# What brings back the coupling between $2p^3\,{}^4S$ and $2p^23p$ in nitrogen?

## The vanishing matrix element

**Student:** The nitrogen states $1s^22s^22p^3\,{}^4S$ and $1s^22s^22p^23p\,{}^4S$ have the same symmetry and differ in one orbital. Why should the Hamiltonian fail to connect them? And what happens if I change the charge, squeeze the atom or change the term?

**Lecturer:** One derivative answers both questions. Take the nonrelativistic Hamiltonian in atomic units (hartree $E_h$, bohr $a_0$). Write each orbital as a real radial function divided by $r$, times a spherical harmonic and a spin function. For $M_S=3/2$ the state $\Phi_0$ is one determinant, with closed $s$ shells and three spin-up $p$ electrons, $m=1,0,-1$, that share a radial function $P$.

Let $Q$ be a normalised $p$ radial function orthogonal to $P$, and call it $3p$. Replace $P$ by $(P+\epsilon Q)/\sqrt{1+\epsilon^2}$. A determinant is linear in each orbital, so

$$\Phi(\epsilon)=\frac{\Phi_0+\sqrt3\,\epsilon\,\Phi_1+\sqrt3\,\epsilon^2\Phi_2+\epsilon^3\Phi_3}{(1+\epsilon^2)^{3/2}},$$

where $\Phi_k$ is the normalised sum of the determinants in which $k$ electrons carry $Q$. The spin and angular coupling is untouched, so every $\Phi_k$ is a ${}^4S$ state, and $\Phi_1$ is the coupling-preserving excitation $2p\to3p$. With $H_{jk}=\langle\Phi_j|H|\Phi_k\rangle$ the energy is

$$E(\epsilon)=H_{00}+2\sqrt3\,H_{01}\,\epsilon+K\epsilon^2+O(\epsilon^3),\qquad K=3(H_{11}-H_{00})+2\sqrt3\,H_{02}.$$

Hartree–Fock radial functions make the energy stationary. Hence

$$H_{01}=0,$$

which is Brillouin's theorem for a radial single excitation. For a subshell $nl$ with $q$ electrons, and a new function orthogonal to all occupied ones of that $l$, the same step gives the slope $2\sqrt q\,\langle\Phi|H|\Phi(nl\to n'l)\rangle$, which vanishes likewise.

**Student:** That removes one combination of determinants. Could $2p^23p$ contain a second ${}^4S$ state that does couple?

**Lecturer:** No. Among the parents ${}^3P$, ${}^1D$ and ${}^1S$ of $2p^2$, total spin $3/2$ requires ${}^3P$, and adding a $p$ electron to it gives $L=0$ once.

## From a zero to a response

**Student:** I still cannot get the size of anything from a zero.

**Lecturer:** The zero means that after a change, the whole matrix element belongs to the change. Freeze $P$ and $Q$ and add $\delta H$. The new element is $M=\langle\Phi_0|\delta H|\Phi_1\rangle$. With the other orbitals held fixed and $K>0$, minimising $E(\epsilon)$ gives, to lowest order in $\delta H$,

$$\epsilon=-\frac{\sqrt3\,M}{K},\qquad E_{\rm rel}=-\frac{3M^2}{K}.$$

The relaxation energy $E_{\rm rel}$ is measured from the frozen-orbital energy under the new conditions. The orbital responds in first order, with the sign opposite to $M$. The relaxation energy is of second order and negative for either sign of $M$.

**Student:** Two-state perturbation theory gives $\sqrt3\,\epsilon=-M/(H_{11}-H_{00})$. Your denominator is different.

**Lecturer:** All three electrons change their orbital together, so $\Phi(\epsilon)$ contains the double excitation $\Phi_2$ at order $\epsilon^2$. The theorem does not remove $H_{02}$, which therefore enters $K$.

## A model to calculate with

**Student:** Then show me the zero in actual integrals.

**Lecturer:** Replace the nucleus and the $s$ shells by a fixed potential $-Z/r$ with an assumed effective charge $Z$ = 4.5. All numbers from here on belong to this three-electron model. The radial one-electron operator is

$$h=T-\frac Zr,\qquad T=-\frac12\frac{d^2}{dr^2}+\frac1{r^2}.$$

For any term of $p^3$, each $\Phi_k$ is an antisymmetric spin-angular factor times a symmetric radial factor, so the expansion of $E(\epsilon)$ keeps its form. By the Slater–Condon rules, averaging $1/r_{12}$ over the spin-angular factor leaves the pair interaction

$$w=\frac1{r_>}+c\,\frac{r_<^2}{r_>^3},\qquad c({}^4S)=-\frac15,\quad c({}^2D)=-\frac2{25},$$

where $r_<$ and $r_>$ are the smaller and larger radius. Write $h_{PQ}=\int PhQ\,dr$, and let $[PP,PQ]$ denote the double integral of $w$ between the products $P(r_1)P(r_1)$ and $P(r_2)Q(r_2)$, and likewise for other products. Counting electrons and pairs gives

$$\begin{aligned}
H_{00}&=3h_{PP}+3[PP,PP],\\
H_{01}&=\sqrt3\,\bigl(h_{PQ}+2[PP,PQ]\bigr),\\
H_{02}&=\sqrt3\,[PQ,PQ],\qquad H_{03}=0,\\
H_{11}&=2h_{PP}+h_{QQ}+[PP,PP]+2[PP,QQ]+2[PQ,PQ],\\
H_{12}&=2h_{PQ}+2[PP,PQ]+2[PQ,QQ].
\end{aligned}$$

The remaining elements follow by exchanging $P$ with $Q$ and each index $k$ with $3-k$.

Restrict the radial space to the two functions

$$P=\frac{(2\zeta)^{5/2}}{\sqrt{24}}\,r^2e^{-\zeta r},\qquad Q=\frac{5-2\zeta r}{\sqrt5}\,P=\frac{2\zeta}{\sqrt5}\frac{\partial P}{\partial\zeta}.$$

To first order, a positive $\epsilon$ then raises $\zeta$ and contracts the shell. In the basis $(P,Q)$,

$$T=\zeta^2\begin{pmatrix}1/2&1/\sqrt5\\1/\sqrt5&9/10\end{pmatrix},\qquad \frac1r=\frac\zeta2\begin{pmatrix}1&1/\sqrt5\\1/\sqrt5&1\end{pmatrix},$$

$$r=\frac1{2\zeta}\begin{pmatrix}5&-\sqrt5\\-\sqrt5&7\end{pmatrix},\qquad r^2=\frac3{2\zeta^2}\begin{pmatrix}5&-2\sqrt5\\-2\sqrt5&11\end{pmatrix}.$$

The repulsion integrals are proportional to $\zeta$. For ${}^4S$, $[PP,PP]=\sigma\zeta$ with $\sigma=21/64$, and differentiating with respect to $\zeta$ gives $[PP,PQ]=\sigma\zeta/(2\sqrt5)$. The other four are:

- $[PQ,PQ]/\zeta$ = 0.04219
- $[PP,QQ]/\zeta$ = 0.2859
- $[PQ,QQ]/\zeta$ = 0.06394
- $[QQ,QQ]/\zeta$ = 0.2587

It follows that

$$H_{00}=3\left(\frac{\zeta^2}2-\frac{Z\zeta}2+\sigma\zeta\right),\qquad H_{01}=\sqrt{\frac35}\,\zeta\left(\zeta-\frac Z2+\sigma\right).$$

The energy is lowest at $\zeta=Z/2-\sigma$ = 1.922, and there $H_{01}$ vanishes. The zero is a cancellation between $h_{PQ}$ = −0.282 $E_h$ and $2[PP,PQ]$ = 0.282 $E_h$.

At this exponent $K$ = 4.92 $E_h$, which is positive. Your two-state formula would make $\epsilon$ larger by a factor of 1.11. The mean radius per electron is $\bar r=5/(2\zeta)$ = 1.30 $a_0$. It changes by $2\epsilon\,r_{PQ}$ to first order, so

$$\frac{\delta\bar r}{\bar r}=-\frac{2\epsilon}{\sqrt5}.$$

## Changing the charge, or adding a trap

**Student:** I raise the charge by $\delta Z$ = 0.1. Separately, I add a trap $\kappa r^2/2$ for each electron, with $\kappa$ = 0.03 in atomic units. One lowers the energy and the other raises it, so I expect opposite signs of $M$.

**Lecturer:** They have the same sign. For an added potential $v(r)$ on each electron, $M=\sqrt3\,v_{PQ}$. Since $P$ and $Q$ are orthogonal, you may subtract the value of $v$ at the node $r_0=5/(2\zeta)$ of $Q$:

$$M=\sqrt3\int_0^\infty\bigl[v(r)-v(r_0)\bigr]P(r)Q(r)\,dr.$$

The product $PQ$ is positive inside the node and negative outside. If $v$ increases with $r$, the integrand is negative on both sides. Both $-\delta Z/r$ and $\kappa r^2/2$ increase with $r$, so both give $M<0$, $\epsilon>0$ and a smaller shell. A constant potential shifts the energy and gives $M=0$.

The matrices supply the sizes:

$$M_Z=-\sqrt{\frac35}\,\frac{\zeta\,\delta Z}{2},\qquad M_\kappa=-\frac{3\sqrt{15}\,\kappa}{2\zeta^2}.$$

Doubling either change doubles $\epsilon$ and quadruples $E_{\rm rel}$ at this order.

## Changing the term

**Student:** Now I leave the Hamiltonian alone and use the same $P$ for $2p^3\,{}^2D$. With nothing added, the element ought to stay zero.

**Lecturer:** Your $P$ makes the ${}^4S$ energy stationary, and the ${}^2D$ energy is a different function of $P$. The coefficient $c$ rises by $\delta c=3/25$. This adds $3\,\delta c\,F^{(2)}$ to the energy, where the Slater integral $F^{(2)}=45\zeta/256$ is the integral of $r_<^2/r_>^3$ between two densities $P^2$. The added repulsion grows when the shell contracts, so I predict $M>0$, $\epsilon<0$ and a larger shell.

For the size, equate its slope to $2\sqrt3\,M$, using $d\zeta/d\epsilon=2\zeta/\sqrt5$:

$$M_D=\sqrt{\frac35}\,\delta c\,F^{(2)}.$$

Relaxation therefore reduces the model's frozen-orbital ${}^2D$–${}^4S$ separation of 3.31 eV. Comparison with $M_Z$ gives a further prediction: raising the charge by $\delta Z=2\,\delta c\,F^{(2)}/\zeta$ = 0.0422 cancels $M_D$ and makes the old $P$ stationary for ${}^2D$.

**Student:** But $2p^23p$ has two ${}^2D$ states, from the parents ${}^3P$ and ${}^1D$. Does reoptimising $P$ decouple both?

**Lecturer:** It decouples $\Phi_1$, the combination that keeps the spin-angular factor of $2p^3\,{}^2D$. Stationarity puts no condition on the orthogonal combination.

## The three predictions against direct minimisation

**Student:** All of these sizes come from a truncated series. I want them checked without it.

**Lecturer:** For each change, keep the two radial functions and find the minimum of the unexpanded $E(\epsilon)$ next to $\epsilon=0$. For ${}^2D$, evaluate all six repulsion integrals with the new $c$.

| Quantity | Charge raised | Trap added | Term ${}^2D$ |
|---|---|---|---|
| $M$ ($E_h$) | −0.0744 | −0.0472 | 0.0314 |
| $\epsilon$, predicted | 0.0262 | 0.0166 | −0.0111 |
| $\epsilon$, minimised | 0.0262 | 0.0163 | −0.0109 |
| $\delta\bar r/\bar r$, predicted (%) | −2.34 | −1.49 | 0.989 |
| $E_{\rm rel}$, predicted (meV) | −92.0 | −37.0 | −16.4 |
| $E_{\rm rel}$, minimised (meV) | −92.0 | −36.2 | −16.1 |

Every sign is the one we reasoned out. The predicted mixing coefficients and relaxation energies agree with the minimised ones within 3 percent.

Only the original ${}^4S$ curve is flat at $\epsilon=0$ in the plot of the unexpanded $E(\epsilon)-E(0)$, drawn for $Z$ = 4.5 with $\zeta$ held at 1.922. Each change gives it a slope $2\sqrt3\,M$ there, so the minimum moves to positive $\epsilon$, a smaller shell, for the added charge $\delta Z$ = 0.1 and the trap $\kappa$ = 0.03, and to negative $\epsilon$ for ${}^2D$. The points mark the predicted $\epsilon$ and $E_{\rm rel}$, and they lie close to the three shifted minima.

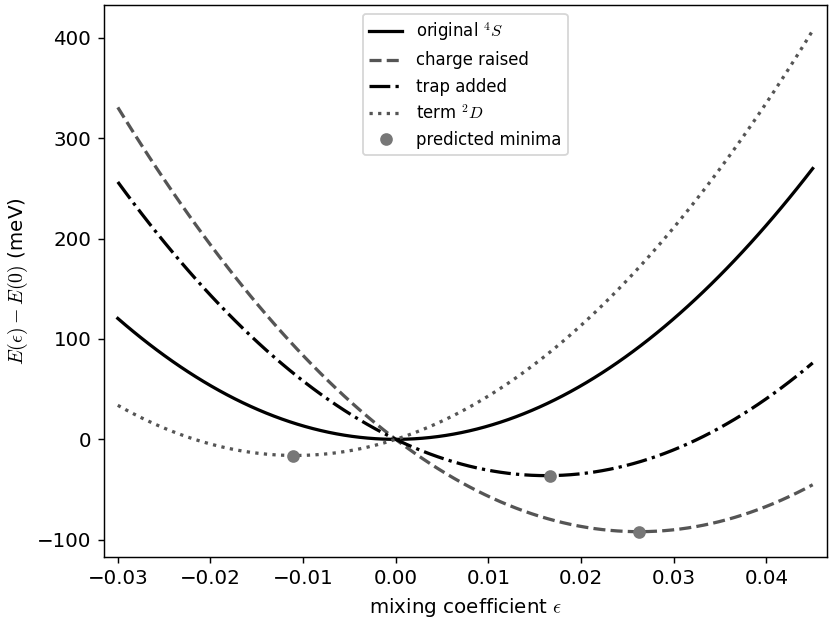

## Changing the $3p$ function

**Student:** You allowed any $Q$ orthogonal to $P$. Go back to the original ${}^4S$ problem and take the normalised two-node function

$$\tilde Q=\frac{2\zeta^2r^2-12\zeta r+15}{\sqrt{15}}\,P.$$

Is the element still zero?

**Lecturer:** It is if $P$ is stationary against every radial change. Our $P$ was optimised along $Q$, and $\tilde Q$ is orthogonal to that direction, so the premise has not been met for $\tilde Q$.

Here $T_{P\tilde Q}=\zeta^2/\sqrt{15}$ and $(1/r)_{P\tilde Q}=\zeta/(2\sqrt{15})$. At the optimal exponent this gives $h_{P\tilde Q}=-\sigma\zeta/\sqrt{15}$ = −0.163 $E_h$. The repulsion $2[PP,P\tilde Q]$ = 0.0582 $E_h$ is too small to cancel it, and the element is

$\sqrt3\,\bigl(h_{P\tilde Q}+2[PP,P\tilde Q]\bigr)$ = −0.181 $E_h$.

A small positive admixture of $\tilde Q$ therefore lowers the energy. Our $P$ solves the Hartree–Fock problem in the space of $P$ and $Q$, and it ceases to do so when $\tilde Q$ is admitted.

## Switching on correlation

**Student:** Since $H_{02}$ survives, configuration mixing changes the wave function in first order. Surely it changes the mean radius in first order too.

**Lecturer:** Make the mixing a parameter. Choose an orthonormal basis of $LS$-coupled configuration states that includes the coupling-preserving excitations. Let $H_{\rm d}$ be the diagonal part of $H$, with $H_{kk}\ne H_{00}$ for $k\neq0$, and put

$$H(\lambda)=H_{\rm d}+\lambda\,(H-H_{\rm d}).$$

For a real symmetric one-electron operator $A$, first-order perturbation theory gives

$$\delta\langle A\rangle=2\lambda\sum_{k\ne0}a_k\langle\Phi_0|A|\Phi_k\rangle,\qquad a_k=-\frac{H_{k0}}{H_{kk}-H_{00}}.$$

A one-electron operator changes at most one orbital, so the sum runs over single excitations. For a closed-shell Hartree–Fock state, the ${}^1S$ single excitations are the coupling-preserving radial ones, and their $a_k$ vanish by the theorem. The other single excitations have $a_k=0$ by symmetry. Thus one-electron operators have no first-order correlation correction for closed shells.

**Student:** Nitrogen has an open shell.

**Lecturer:** Then restrict $A$ to the spin-free radial form $\sum_if(r_i)$. In that case $A\Phi_0$ is the first-order change of $\Phi_0$ under $P_{nl}\to P_{nl}+\epsilon fP_{nl}$. It consists of $\Phi_0$ and coupling-preserving excitations, so the sum vanishes again. I predict that $\bar r$ changes as $\lambda^2$.

In the four states of our model, the matrix of $\bar r$ follows from the one-electron terms of $H_{jk}$ with $h$ replaced by $r/3$. The first-order wave function contains $\Phi_2$ with coefficient $a_2$. Through it $\Phi_1$ enters in second order, with coefficient $b_1=-H_{12}a_2/(H_{11}-H_{00})$. To that order,

$$\delta\bar r=\lambda^2\left[2b_1\bar r_{01}+a_2^2\,(\bar r_{22}-\bar r_{00})\right],\qquad \bar r_{01}=-\frac{\sqrt{5/3}}{2\zeta},\qquad \bar r_{22}-\bar r_{00}=\frac2{3\zeta}.$$

Both energy denominators are positive, and $H_{02}>0$, so $a_2<0$. The condition $H_{01}=0$ turns $H_{12}$ into $2([PQ,QQ]-[PP,PQ])$, which is negative, so $b_1<0$. Both terms in the bracket are then positive, and the shell expands.

With $a_2$ = −0.0498 and $b_1$ = −0.00122, the prediction is 4.20 × 10⁻⁴ $a_0$ at $\lambda=1/2$ and 0.00168 $a_0$ at $\lambda=1$. Diagonalising the $4\times4$ matrix gives 4.04 × 10⁻⁴ $a_0$ and 0.00155 $a_0$. Their ratio is 3.84, against 4 for a pure square law.

**Student:** And if I raise the charge as before but keep the old orbital?

**Lecturer:** Then $H_{01}=M_Z$, while $H_{11}-H_{00}$ is unchanged because $1/r$ has equal diagonal elements. The first-order term returns:

$$\delta\bar r=-\frac{2\lambda\,M_Z\,\bar r_{01}}{H_{11}-H_{00}}.$$

Both $M_Z$ and $\bar r_{01}$ are negative, so this is a contraction, of 0.0338 $a_0$ per unit $\lambda$. Reoptimising the exponent at the new charge restores $H_{01}=0$ and removes the term linear in $\lambda$.